# The absorption maximum of a nearly lossless plasma

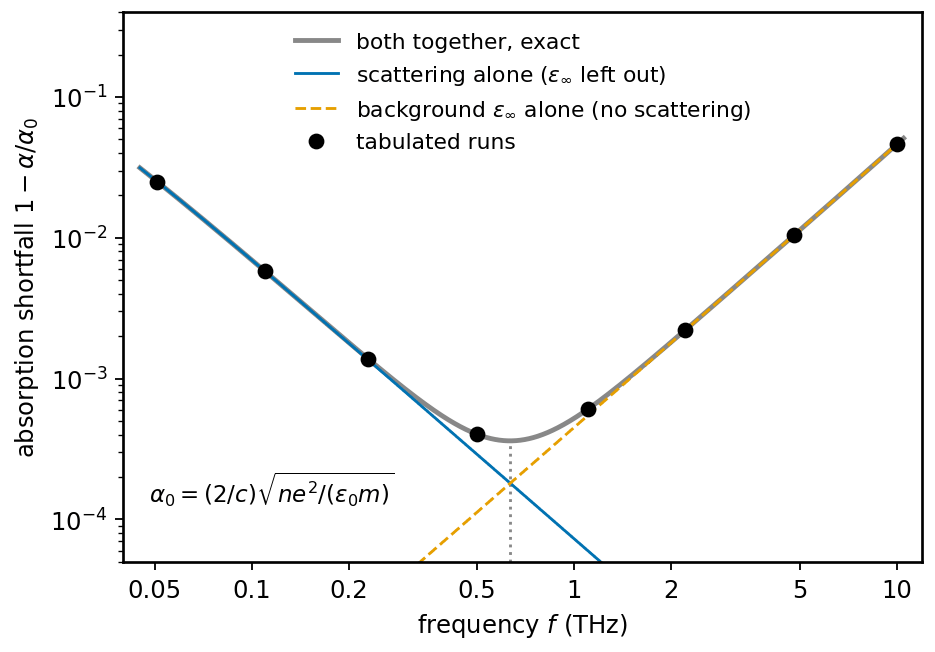

The grey curve shows how far the absorption coefficient $\alpha$ falls below its ideal plasma value $\alpha_0=2\omega_P/c$, where $\omega_P^2=ne^2/(\varepsilon_0m)$. Its minimum is therefore a maximum of $\alpha$. One might expect scattering to raise $\alpha$, with a correction proportional to $1/\omega\tau$. The blue line contradicts both expectations: scattering lowers $\alpha$, and the correction falls by nearly two decades per decade of frequency.

The reason lies in the phase of the refractive index $N$. For a single relaxation time $\tau$, with the background $\varepsilon_\infty$ left out and $\omega\tau\gg1$,

$$N\simeq \frac{i\omega_P}{\omega}\left(1-\frac{i}{2\omega\tau}-\frac{3}{8\omega^2\tau^2}\right).$$

The first-order term is real once multiplied by the prefactor $i$. It lets energy flow into the medium to be dissipated, but leaves $\alpha=2\omega\,\mathrm{Im}\,N/c$ untouched. Only the second-order term reaches $\alpha$, and it is negative. Here $\alpha$ chiefly measures evanescent decay, not the rate of dissipation.

The dashed line has a different origin. The positive $\varepsilon_\infty$ partly cancels the negative electronic permittivity, so the field penetrates further. Without scattering, $\alpha/\alpha_0=\sqrt{1-(\omega/\omega_s)^2}$, where $\omega_s=\omega_P/\sqrt{\varepsilon_\infty}$ is the screened plasma frequency. The shortfall is then about $\omega^2/(2\omega_s^2)$.

Near the minimum the two small corrections add. Since their slopes are equal and opposite, the minimum must lie directly above the crossing, at twice its height. The dotted line confirms this: the crossing is near $1.8\times10^{-4}$, the grey minimum near $3.6\times10^{-4}$. Equating the two corrections gives

$$\omega_*^2=\frac{\sqrt3}{2}\,\frac{\omega_s}{\tau}.$$

Apart from a factor near one, the maximum of $\alpha$ sits at the geometric mean of the scattering rate and the screened plasma frequency.

This turns the figure into a measurement of $\tau$. The shortfall of 0.046 at 10 THz gives $\omega_s/2\pi\approx33$ THz. With the crossing at 0.63 THz,

$$\tau\approx\frac{\sqrt3}{2}\,\frac{33\ \text{THz}}{2\pi(0.63\ \text{THz})^2}\approx11\ \text{ps}.$$

The curves were calculated for a degenerate electron gas whose relaxation time grows as energy to the power $3/2$, reaching 12 ps at the chemical potential. The inferred value is slightly lower because the second-order correction gives extra weight to the shorter times in the thermal spread.

The model assumes a local conductivity and a constant $\varepsilon_\infty$. In a real crystal, nonlocal response and polar phonons could easily outweigh corrections of a few parts in $10^4$, and so shift or hide this maximum.

Time and hardware: the run behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
